# Why do the strong-segregation boundaries of a diblock sit at fixed compositions?

**Question.** I am planning a pattern from PS-b-P2VP with a minority fraction $f=$ 0.25. My notes say that strong-segregation theory with round unit cells puts the change from spheres to cylinders at $f=$ 0.117 and the change from cylinders to lamellae at $f=$ 0.299, whatever the value of $\chi N$. How do these numbers follow, and why does $\chi N$ drop out?

---

**Answer.** Each morphology has a minimised energy of the form (common factor) × (function of $f$)$^{1/3}$. The common factor holds all of $\chi N$, so the crossings depend on $f$ alone. Below are two derivations: one follows stretched chain paths and minimises over the cell size, the other uses the chain propagator and compares phases at equal interfacial area per chain.

## Model and conventions

I treat the copolymer as a model diblock. Its blocks have equal segment lengths $a$ and equal segment volumes $v$; this is an assumption, not a measured property of PS-b-P2VP.

- A chain has $N$ segments, $fN$ of them in the minority block. Energies are in units of $kT$, per chain unless stated otherwise.
- A path $\mathbf r(n)$ costs the Gaussian stretching energy $\frac{3}{2a^2}\int(d\mathbf r/dn)^2\,dn$.
- The melt is incompressible. The interface is narrow, carries the junctions and has tension $\gamma$.
- The dimension index is $d=1$ for lamellae, 2 for cylinders and 3 for spheres. The cell is a slab of half-thickness $R$, a round cylinder of radius $R$ or a ball of radius $R$.
- The minority block fills the core, out to $r_c=sR$ with $s=f^{1/d}$. The majority block fills the corona.
- $z$ is the distance from the interface, measured into the block considered. A block has $N_b$ segments, with $N_b=fN$ in the core and $(1-f)N$ in the corona.
- The field on a segment is parabolic in both blocks: $U(z)=\text{const}-Bz^2$.

The interfacial area per unit volume is $d\,r_c^{d-1}/R^d$. A chain occupies the volume $Nv$, so its share of interface is

$$\Sigma=\frac{d\,Nv\,s^{d-1}}{R}.$$

## Route 1: chain paths, then the best cell size

### Stretching energy

Count $n$ from the free end, which sits at height $\zeta$ and carries no tension. Minimising $\int\left[\frac{3}{2a^2}\dot z^2+U\right]dn$ gives

$$\ddot z=-\omega^2z,\qquad \omega^2=\frac{2a^2B}{3},\qquad z(n)=\zeta\cos\omega n .$$

Every block must reach the interface after $N_b$ segments, whatever its $\zeta$. The path therefore covers a quarter period:

$$\omega N_b=\frac{\pi}{2},\qquad B=\frac{3\pi^2}{8a^2N_b^2}.$$

Over a quarter period $\sin^2$ and $\cos^2$ have the same integral, so the stretching energy of one block is

$$\frac{3}{2a^2}\int_0^{N_b}\dot z^2\,dn=B\int_0^{N_b}z^2\,dn .$$

Now add up all blocks. The segments fill space with density $1/v$, so the sum over segments becomes a volume integral,

$$E=\frac{B}{v}\int z^2\,dV ,$$

and the distribution of free ends has dropped out.

A cell of volume $V$ holds $V/(Nv)$ chains. With $x=r/R$, the stretching energy per chain is

$$F_{\rm el}=\frac{3\pi^2R^2}{8a^2N}K_d,$$

$$K_d=\frac{1}{f^2}\int_0^s d\,x^{d-1}(s-x)^2dx+\frac{1}{(1-f)^2}\int_s^1 d\,x^{d-1}(x-s)^2dx .$$

The two integrals are:

| | core | corona |
|---|---|---|
| $d=1$ | $s^3/3$ | $(1-s)^3/3$ |
| $d=2$ | $s^4/6$ | $(1-s)^3(3+s)/6$ |
| $d=3$ | $s^5/10$ | $(1-s)^3(6+3s+s^2)/10$ |

For lamellae $K_1=\frac{s}{3}+\frac{1-s}{3}=\frac13$. For cylinders, with $1-f=(1-s)(1+s)$,

$$K_2=\frac16\left[1+\frac{(1-s)(3+s)}{(1+s)^2}\right]=\frac{2}{3(1+s)^2},$$

because $(1+s)^2+(1-s)(3+s)=4$. For spheres, with $1-f=(1-s)(1+s+s^2)$,

$$K_3=\frac1{10}\left[\frac1s+\frac{(1-s)(6+3s+s^2)}{(1+s+s^2)^2}\right]=\frac{1+8s}{10\,s\,(1+s+s^2)^2},$$

because $(1+s+s^2)^2+s(1-s)(6+3s+s^2)=1+8s$.

### Minimisation

The total energy per chain is

$$F=PR^2+\frac QR,\qquad P=\frac{3\pi^2K_d}{8a^2N},\qquad Q=\frac{\gamma}{kT}\,d\,Nv\,s^{d-1}.$$

Setting $dF/dR=0$ gives $R^3=Q/(2P)$, and hence $F_{\min}=3(PQ^2/4)^{1/3}$.

For a narrow interface between long chains with equal segments, the Helfand–Tagami tension is $\gamma=kT\,(a/v)\sqrt{\chi/6}$. Then

$$F_{\min}=\frac34\left(\pi^2\chi N\,G_d\right)^{1/3},\qquad G_d=d^2s^{2d-2}K_d .$$

Written in terms of $f$,

$$G_1=\frac13,\qquad G_2=\frac{8f}{3(1+f^{1/2})^2},\qquad G_3=\frac{9f\,(1+8f^{1/3})}{10\,(1+f^{1/3}+f^{2/3})^2}.$$

The factor $(\pi^2\chi N)^{1/3}$ is common to all three phases. It sets the energy scale and leaves their order unchanged.

### Crossings

**Cylinders and lamellae.** $G_2=G_1$ means $8f=(1+\sqrt f)^2$. The positive root gives $2\sqrt2\,\sqrt f=1+\sqrt f$, so

$$f_{CL}=\frac{1}{(2\sqrt2-1)^2}=\frac{1}{9-4\sqrt2},$$

which is 0.2991. Since $\sqrt f/(1+\sqrt f)$ rises with $f$, so does $G_2/G_1$. Cylinders win against lamellae below $f_{CL}$ and lose above it.

**Spheres and cylinders.** Put $f=y^6$. The ratio is

$$\rho(y)=\frac{G_3}{G_2}=\frac{27}{80}\,\frac{(1+8y^2)(1+y^3)^2}{(1+y^2+y^4)^2}.$$

Its logarithmic derivative is

$$\frac{\rho'}{\rho}=\frac{2y\left[6+3y(1-2y)^2+3y^3(7-8y+5y^2)\right]}{(1+8y^2)(1+y^3)(1+y^2+y^4)} .$$

The quadratic $7-8y+5y^2$ has a negative discriminant, so each term in the bracket is non-negative and the first is positive. Thus $\rho$ rises from $27/80$ at $y=0$ to $27/20$ at $y=1$ and passes 1 once. The numerical root is $y=$ 0.6995, which gives $f_{SC}=$ 0.1172.

Since $f_{SC}<f_{CL}$, the order with rising $f$ is spheres, cylinders, lamellae. Cells with the majority block in the core obey the same formulas with $f$ replaced by $1-f$. For $f<1/2$ that core fraction exceeds $f_{CL}$, so these cells lose to lamellae.

## Route 2: propagator, then equal area per chain

### Free energy of a block in the field

Here $n$ runs from the junction, and no path is singled out. Let $q(z,n)$ be the statistical weight of all strands of $n$ segments that start at the interface and end at height $z$. For a layer of thickness $h$, choose the constant in the field so that $U=B(h^2-z^2)$ vanishes at the far edge. The Edwards equation along the normal is

$$\frac{\partial q}{\partial n}=\frac{a^2}{6}\frac{\partial^2q}{\partial z^2}-B(h^2-z^2)\,q .$$

Insert $q=A(n)\exp[-Bh^2n-k(n)z^2]$ and compare powers of $z$:

$$-k'=\frac{2a^2}{3}k^2+B,\qquad \frac{A'}{A}=-\frac{a^2k}{3}.$$

With $B=3\omega^2/(2a^2)$ and a start at $z=0$, the solution is

$$q=\sqrt{\frac{3\omega}{2\pi a^2\sin\omega n}}\;\exp\left[-Bh^2n-\frac{3\omega}{2a^2}\cot(\omega n)\,z^2\right].$$

It is even in $z$, so it has zero slope at the interface. Twice this function is the propagator for a reflecting interface.

At $n=N_b$ a positive cotangent would concentrate the free ends near the interface, and a negative one would push them to the far edge. Ends spread through the layer require $\cot\omega N_b=0$, with first root $\omega N_b=\pi/2$. This fixes $B=3\pi^2/(8a^2N_b^2)$.

Integrating over the end position gives the free energy of one block in the field. With $u=h^2/(N_ba^2)$,

$$-\ln Z=BN_bh^2-\ln\int_0^h2\sqrt{\frac{3}{4N_ba^2}}\,dz=\frac{3\pi^2}{8}u-\frac12\ln(3u).$$

The ratio of the second term to the first tends to zero as $u\to\infty$. Strong stretching means large $u$, and I keep the leading term.

Curvature of the interface does not alter this term. Write $q=e^{-S}$ with $S$ of order $u$. The squared gradient $\frac{a^2}{6}(\nabla S)^2$ is then of order $u/N_b$, while second derivatives and curvature terms are of order $1/N_b$ at distances of order $h$ from the cell centre.

### From the field to the stretching energy

The conformational free energy of $M$ blocks is their free energy in the field minus their mean field energy. The blocks fill their region at density $1/v$, so $MN_bv=\int dV$ and

$$E=M\,BN_bh^2-\frac1v\int B(h^2-z^2)\,dV=\frac Bv\int z^2\,dV .$$

Next, label each shell by the fraction $x$ of the cell volume that it encloses, so that $r=Rx^{1/d}$. The mean of $z^2$ over the whole cell, and the part of it that comes from the core, are

$$W_d=\int_0^1\left(x^{1/d}-s\right)^2dx=\frac{d}{d+2}-\frac{2d\,s}{d+1}+s^2,$$

$$c_d=\int_0^{f}\left(s-x^{1/d}\right)^2dx=\frac{2\,s^{d+2}}{(d+1)(d+2)}.$$

The corona supplies the difference $W_d-c_d$.

### Comparison at fixed area

Eliminate $R=dNvs^{d-1}/\Sigma$. The energy per chain becomes

$$F_d(\Sigma)=\frac{\gamma}{kT}\Sigma+\frac{3\pi^2Nv^2}{8a^2}\,\frac{C_d}{\Sigma^2},$$

$$C_d=d^2s^{2d-2}\left[\frac{c_d}{s^{2d}}+\frac{W_d-c_d}{(1-s^d)^2}\right].$$

The interfacial term is the same function of $\Sigma$ in every phase. If $C_i<C_j$, then $F_i(\Sigma)<F_j(\Sigma)$ at each $\Sigma$. Let $\Sigma_j$ minimise $F_j$. Then

$$\min F_i\le F_i(\Sigma_j)<F_j(\Sigma_j)=\min F_j .$$

So the phase with the smallest $C_d$ wins, and boundaries lie where two of the $C_d$ are equal. No formula for $\gamma$ was needed: any positive tension shared by the three phases gives the same boundaries. This is the second reason why $\chi N$ drops out.

Inserting $W_d$ and $c_d$ gives

$$C_1=\frac13,\qquad C_2=\frac{8s^2}{3(1+s)^2},\qquad C_3=\frac{9s^3(1+8s)}{10(1+s+s^2)^2},$$

with $s=f^{1/2}$ in $C_2$ and $s=f^{1/3}$ in $C_3$.

**Cylinders and lamellae.** $C_2=C_1$ is the quadratic $7s^2-2s-1=0$. Its positive root is $s=(1+2\sqrt2)/7$, so

$$f_{CL}=\frac{9+4\sqrt2}{49},$$

or 0.2991. On $0<s<1$, $7s^2-2s-1$ is negative below this root and positive above it.

**Spheres and cylinders.** With $f=y^6$, the sign of $C_3-C_2$ is the sign of

$$p(y)=27(1+8y^2)(1+y^3)^2-80(1+y^2+y^4)^2$$

$$=-53+56y^2+54y^3-240y^4+432y^5-133y^6+136y^8 .$$

Its slope can be arranged as

$$\frac{p'(y)}{2y}=(56-4y)+y\,(85-480y+681y^2)+399y^3(1-y)+544y^6 .$$

The quadratic in the second term has a negative discriminant, so every term is positive for $0<y<1$. Thus $p$ rises from $-53$ to $252$ and has one zero there. Numerically $f_{SC}=y^6=$ 0.1172. Both boundaries agree with Route 1.

## The model diblock at your composition

The minimised energy divided by that of lamellae is $(3G_d)^{1/3}$, whatever the value of $\chi N$:

| Minority fraction | Spheres | Cylinders | Lamellae | Lowest |
|---|---|---|---|---|
| 0.08 | 0.7163 | 0.7299 | 1 | spheres |
| 0.25 | 0.9975 | 0.9615 | 1 | cylinders |
| 0.40 | 1.1273 | 1.0629 | 1 | lamellae |

At $f=$ 0.25 the model therefore selects cylinders. For an assumed $\chi N=$ 100, lamellae cost 0.20 $kT$ more per chain and spheres 0.19 $kT$ more. Multiplying $\chi N$ by 8 doubles both gaps and moves neither boundary.

The lowest line passes from spheres to cylinders at $f_{SC}=$ 0.117 and from cylinders to lamellae at $f_{CL}=$ 0.299; the sphere and cylinder curves stay close together around their crossing. Plotted against $f$ is the minimised energy of each phase divided by that of lamellae, $(3G_d)^{1/3}$, which holds for any $\chi N$.

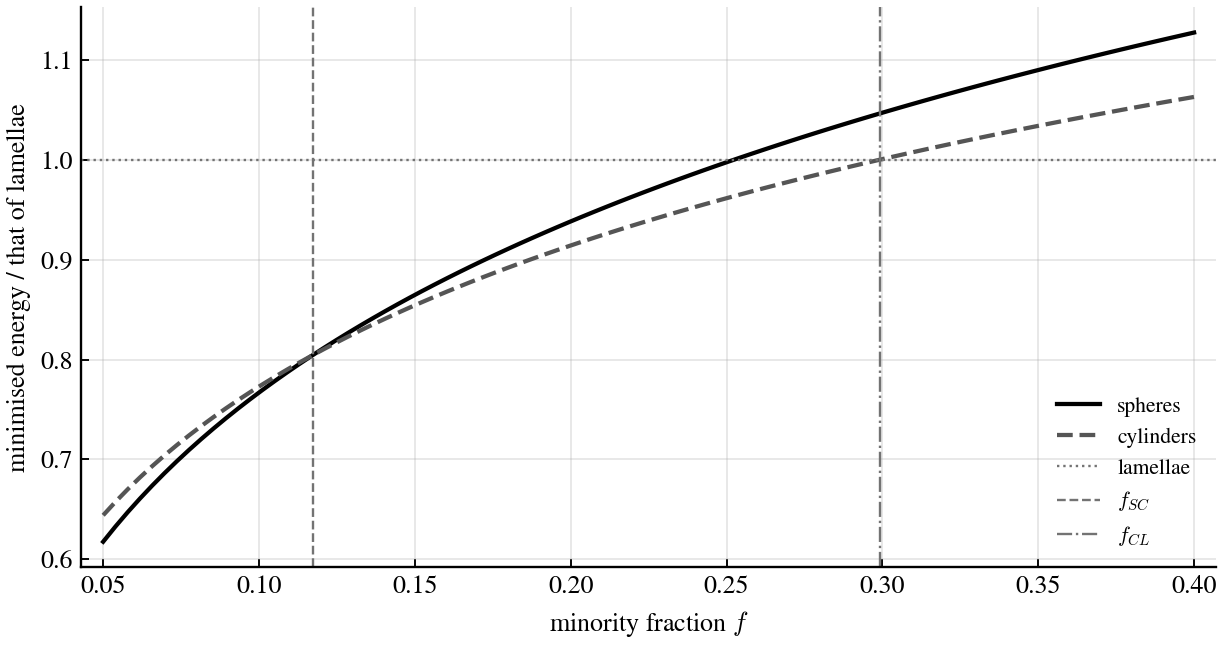

The composition also fixes the shape of the pattern. Let each round cell keep the area of the hexagonal lattice cell that it replaces, $\pi R^2=\frac{\sqrt3}{2}L^2$, where $L$ is the centre-to-centre distance. The ratio of core diameter to $L$ is then

$$\frac{2r_c}{L}=\sqrt{\frac{2\sqrt3\,f}{\pi}},$$

which is 0.525 at your composition.

## What each route assumes

**Both routes** assume:

- equal segment lengths and volumes, Gaussian chains and an incompressible melt;
- a narrow interface with the same tension per area for all three shapes;
- strong stretching, round cells and lamellae, cylinders and spheres as the competing phases;
- the parabolic field throughout core and corona.

**Route 1** assumes in addition that each block follows its path of least energy, so fluctuations about the path and the entropy of the end positions are left out. It uses the Helfand–Tagami tension for the value of $F_{\min}$; the crossings do not depend on that value.

**Route 2** sums over paths and drops the logarithm by taking the limit of large $u$. It needs a positive $\gamma$ common to the phases, but no law that links $\gamma$ to $\chi$.

The parabolic field in the corona is a real restriction, as the cylinder shows. A block with its end at $\zeta$ spends $dn=(2N_b/\pi)\,dz/\sqrt{\zeta^2-z^2}$ segments between $z$ and $z+dz$. Constant density around a cylinder needs a segment count per height proportional to $1+z/r_c$. The end distribution that supplies it is

$$g(\zeta)\propto\zeta\left[\frac{1+h/r_c}{\sqrt{h^2-\zeta^2}}-\frac1{r_c}\,\mathrm{artanh}\frac{\sqrt{h^2-\zeta^2}}{h}\right],$$

since

$$\int_z^h\frac{\zeta}{\sqrt{\zeta^2-z^2}}\left[\dots\right]d\zeta=\frac\pi2\left(1+\frac z{r_c}\right).$$

As $\zeta\to0$ the artanh diverges, so $g$ is negative near the interface. No set of real chains has such a distribution.

The corona energy used above still has a definite meaning. By the Gibbs variational principle, any real set of $M$ blocks at density $1/v$ has a conformational free energy $\Phi$ with

$$\Phi+\frac1v\int U\,dV\ge-M\ln Z .$$

At leading order in the stretching, $\frac Bv\int z^2\,dV$ is thus a lower bound on the corona energy. The compositions 0.117 and 0.299 are the crossings of energies built with this parabolic value.